# Prediction: a particle of twice the mass in a tilted box

Many expect mass to drop out of a static displacement. A constant force balances a restoring force, nothing accelerates, and inertia has no part to play. The harmonic oscillator supports this: with spring constant $K$ and potential energy $eFx$, every level shifts by $-eF/K$, whatever the mass. In a hard-walled box the expectation fails, and for the second level doubling the mass can even reverse the direction of the displacement.

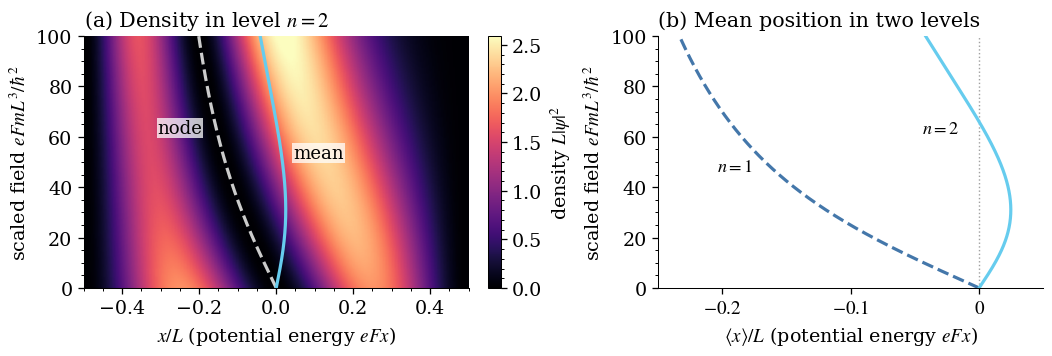

The curves come from numerical solutions for one particle of mass $m$ between hard walls at $x=\pm L/2$, in a uniform field $F$. Potential energy falls towards the left. Panel (b) gives the mean position in the two lowest stationary states.

**The change.** Replace the particle, of mass $m_0$, by one of mass $2m_0$. Keep the charge, the box, the field and the level number. Plot the results against the old vertical scale, $eFm_0L^3/\hbar^2$, so that equal heights mean equal laboratory fields.

## Reading the answer from the present curves

With length measured in $L$ and energy in $\hbar^2/(mL^2)$, the only parameter left in the Schrödinger equation is the scaled field on the vertical axis. Doubling the mass doubles that parameter. The heavy particle's state at height 50 is therefore the state now drawn at height 100.

Follow this step in panel (b). For $n=1$, the mean moves from about $-0.17L$ to $-0.23L$: the heavier particle is displaced further downhill. For $n=2$, start at height 50, where the light blue curve lies about $0.016L$ on the uphill side, and follow it to the top edge. It ends on the other side of the dotted line, more than twice as far out. The force has not changed; only the mass has.

Panel (a) shows what the sign depends on. Going up the map, the right-hand lobe brightens and gains weight, which pulls the mean uphill. Both lobes also slide to the left, which pulls it downhill. The transfer of weight wins in weak fields and the sliding wins in strong ones. A larger mass brings the second regime down to smaller laboratory fields.

## The predicted figure

**Lower half.** Everything now drawn between 0 and 100 should be squeezed into heights 0 to 50, with no horizontal change. The rightmost point of the $n=2$ curve keeps its distance from the dotted line but sits at half its present height, and so does the crossing above it. Near zero field both curves lean away from the vertical twice as strongly, because the polarizability of each level is proportional to $mL^4/\hbar^2$. The bottom row of panel (a) stays exactly as it is: without a field, the mass does not affect the density.

**Upper half.** This part requires scaled fields from 100 to 200, beyond those drawn. There the particle is held mainly between the left wall and the slope, and the textbook triangular well gives

$$\frac{\langle x\rangle}{L}\approx-\frac12+\frac{2a_n}{3(2f)^{1/3}},$$

where $f$ is the scaled field for the actual mass, and $a_1=2.338$ and $a_2=4.088$ are the magnitudes of the first two zeros of the Airy function. At $f=100$ the formula gives $-0.23$ for $n=1$, in agreement with the dashed curve. For $n=2$ it gives $-0.034$, slightly to the right of the drawn endpoint, since that state still feels the right wall. By $f=200$ this influence should be negligible.

The new top edge should therefore be reached at about $-0.13L$ for $n=2$. The $n=1$ curve will not reach it within the present frame: it should leave through the left side, at $-0.25L$, at a height of about 61.

## A second consequence: the energy

The slope of a level's energy with respect to $F$ is $e\langle x\rangle$. The area between the $n=2$ curve and the dotted line, from zero field up to the crossing, is thus the greatest rise of that level above its field-free energy. Treat the bulge as a parabola and take two thirds of its width times its height: the result is about $1\,\hbar^2/(m_0L^2)$.

For the doubled mass the bulge is equally wide but half as high, so the greatest rise should be halved. The heavy particle reaches the same maximum uphill displacement in half the field, and its level climbs half as far.

## Where the prediction applies

The reason for all this is the origin of the stiffness. An oscillator with fixed $K$ has a restoring force written into its potential. The box has a flat floor, and what resists the field is the kinetic energy cost of reshaping the wave, which scales as $1/m$.

The exact squeeze by a factor of two belongs to hard walls. In a semiconductor well with finite barriers, the mass also changes how far the wave penetrates them, and the uphill bulge of $n=2$ may shrink or disappear. A test needs barriers high enough for that bulge to exist at both masses.